Electrons cross a small conductor in a limited number of modes, the sideways wave patterns that fit into its cross-section. Even a perfectly transmitted mode has a resistance of $h/2q^2 \approx 12\,900\ \Omega$, where $h$ is Planck's constant and $q$ the electron's charge. Many modes in parallel lower the resistance but never bring it to zero. Call what remains, multiplied by the area, $R_Q$.

Now add obstacles. This model of a semiconductor at 300 K ignores interference between them, so their resistances simply add:

$$R = R_Q\left(\frac{2}{t_c}-1\right) + R_Q\,\frac{L}{\lambda}$$

Here $R$ is resistance times area, $t_c$ the fraction of electrons each contact lets through, $L$ the channel length, and $\lambda$ the length of channel that alone would turn back half the electrons.

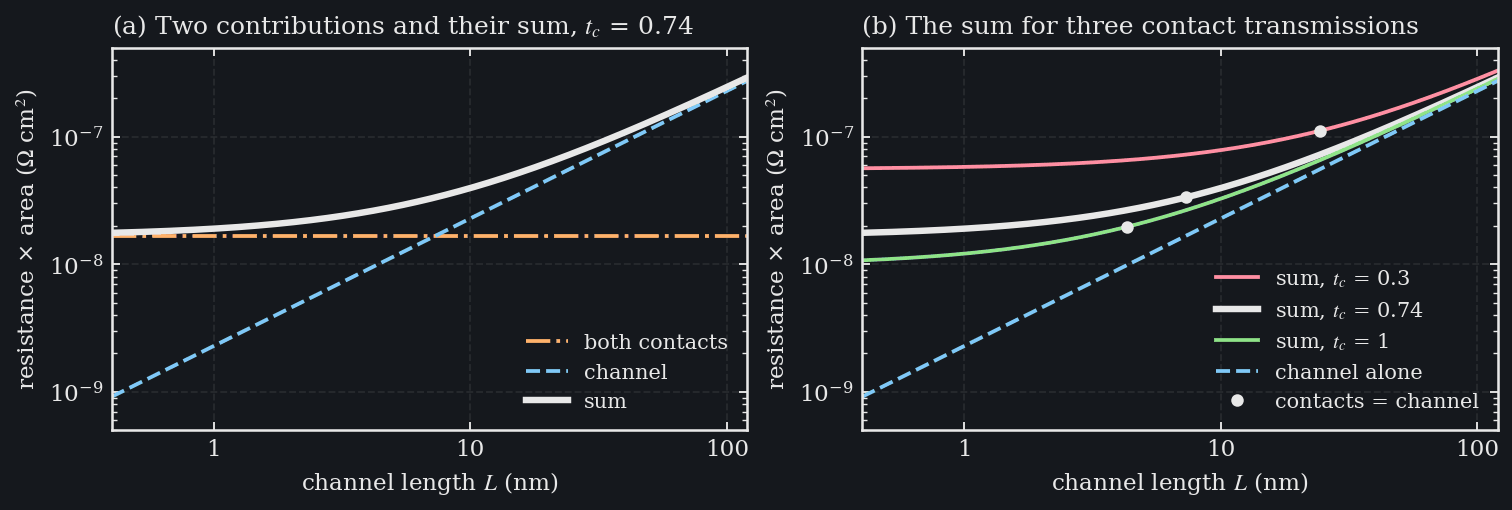

In (a), the first term doesn't contain $L$, so it is the flat orange line. The second is proportional to $L$, so on these logarithmic axes it rises tenfold for each tenfold step in length: the blue line. Where they cross, the white sum lies at twice their common height. Further left it sinks towards the orange line, which no shortening of the channel can get below.

Panel (b) changes only the contacts. With $t_c = 1$ they reflect nothing, and the first term shrinks to $R_Q$ itself. The green curve therefore flattens towards $R_Q$, close to $10^{-8}\ \Omega\,\text{cm}^2$. Dividing $12\,900\ \Omega$ by this gives about $1.3\times10^{12}$ modes per cm², or one for every 80 nm² or so. A flat stretch of curve has counted the modes.

The white dot on the green curve gives the other unknown. There $R_Q = R_Q L/\lambda$, so the length below the dot is $\lambda$. Read it off, then multiply by $2/0.3-1\approx5.7$: you should land below the dot on the pink curve.

Finally, follow the blue line through $L=\lambda$. It doesn't bend. Even in a channel so short that most electrons cross it without being turned back, each added nanometre costs the same resistance.

Time and hardware: the run behind this needed 0.01 s of wall time on one thread of Intel Xeon at 2.3 GHz. The host was shared, so the time is rough.
